Appendix. Residual bounds for a Ritz pair at the valence-band top of silicon

Problem

A Hermitian matrix H models the zone-centre states of silicon. It is assumed to have just three levels: a split-off doublet at E₁ = −Δ, a valence-top quartet at E₂ = 0 and a conduction doublet at E₃ = E_d. The compiled values are the spin-orbit splitting Δ = 44 meV (Ioffe Institute NSM archive) and the direct gap E_d = 3.35 eV (Tiago 2004).

An eigensolver returns the unit Ritz vector x = c₁u₁ + c₂u₂ + c₃u₃, where uᵢ is a unit eigenvector of level Eᵢ, with assumed amplitudes c₂ = 0.1 and c₃ = 0.002. Its Ritz value is θ = x†Hx and its residual norm is ρ = ‖Hx − θx‖.

(a) Derive bounds on the errors of θ and x in terms of ρ.
(b) Evaluate them and compare with the actual errors.
(c) Find residual norms that guarantee an energy error of at most ε = 0.1 meV, or an error angle with sine at most s = 0.01, when E₁ is the eigenvalue nearest θ.

Solution

(a) Let wᵢ be the squared norm of the projection of x on the eigenspace of the distinct eigenvalue Eᵢ; here wᵢ = |cᵢ|². Then

Σwᵢ = 1,  θ = ΣwᵢEᵢ,  ρ² = Σwᵢ(Eᵢ − θ)².  (1)

Let E be the eigenvalue nearest θ. Each (Eᵢ − θ)² is at least (E − θ)², which gives Weinstein's bound

|θ − E| ≤ ρ.  (2)

Let g be the distance from θ to the eigenvalues other than E, and φ the angle between x and the whole eigenspace of E. The other levels carry the total weight sin²φ, so ρ² ≥ g² sin²φ and

sin φ ≤ ρ/g.  (3)

If the open interval (a, b) contains no eigenvalue, no product (Eᵢ − a)(Eᵢ − b) is negative. By (1),

0 ≤ Σwᵢ(Eᵢ − a)(Eᵢ − b) = ρ² − (θ − a)(b − θ).  (4)

Choosing (E, θ + g) for E ≤ θ, and (θ − g, E) otherwise, gives the Kato-Temple bound

|θ − E| ≤ ρ²/g.  (5)

Choosing (E₁, E₂), and noting that the mean θ cannot lie below E₁, encloses the lowest eigenvalue whenever θ < E₂:

θ − ρ²/(E₂ − θ) ≤ E₁ ≤ θ.  (6)

(b) For the model, (1) gives θ = -43.55 meV and ρ = 8.08 meV. The nearest level is E₁, and g = E₂ − θ = 43.55 meV.

The actual energy error is 0.454 meV. Equation (2) bounds it by 8.08 meV, and (5) by (65.23 meV²)/(43.55 meV) = 1.50 meV. The enclosure (6) reads

-45.04 meV ≤ E₁ ≤ -43.55 meV.

The actual sin φ = √(w₂ + w₃) = 0.100 lies below ρ/g = 0.185. The conduction admixture supplies 71% of ρ² but 3.0% of the energy error, because its distance enters ρ² quadratically and θ linearly.

The Kato-Temple bound (5) closes in on the actual energy error as the valence-top admixture grows, while Weinstein's bound (2) stays above both. The three are plotted against c₂ at fixed c₃ = 0.002, Δ = 44 meV and E_d = 3.35 eV, over a range in which E₁ remains the eigenvalue nearest θ. At small c₂ the conduction admixture dominates and the curves level off, the actual error at 0.014 meV, far below either bound.

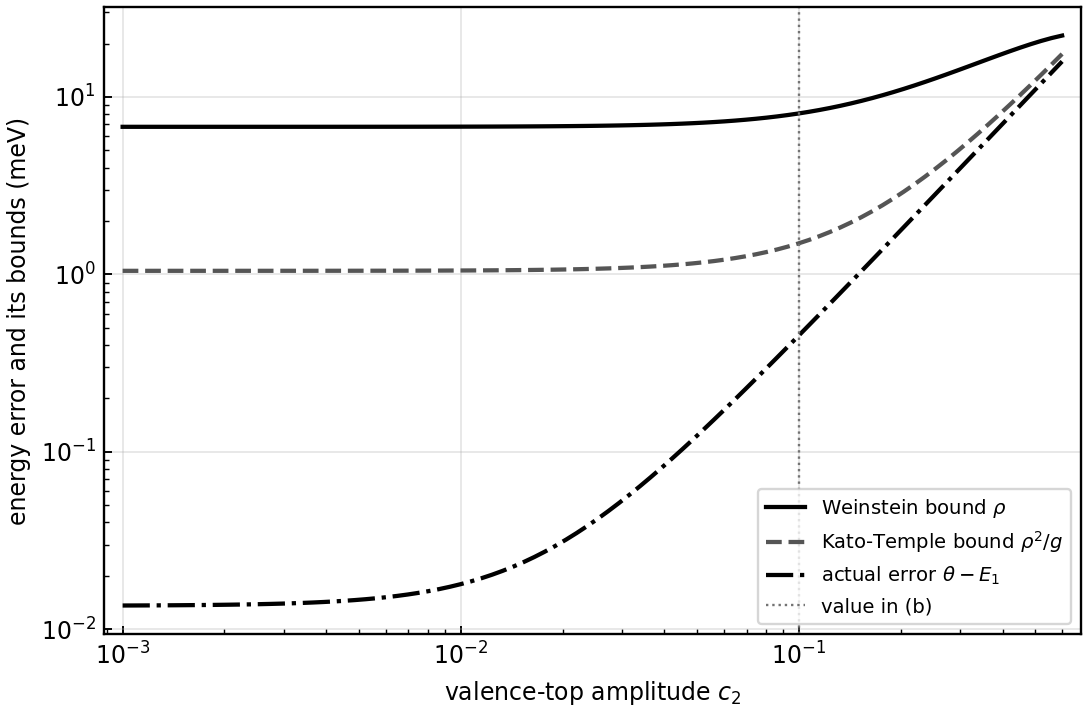

(c) Every other level lies at least Δ from E₁, so (2) gives g ≥ Δ − ρ. For ρ < Δ, (5) shows that ρ²/(Δ − ρ) ≤ ε suffices for the energy, that is,

ρ ≤ [√(ε² + 4εΔ) − ε]/2 ≈ 2.05 meV.

By (3), ρ/(Δ − ρ) ≤ s suffices for the angle:

ρ ≤ sΔ/(1 + s) ≈ 0.436 meV.

The angle condition is the stricter one here, and meeting it limits the energy error to 0.00436 meV.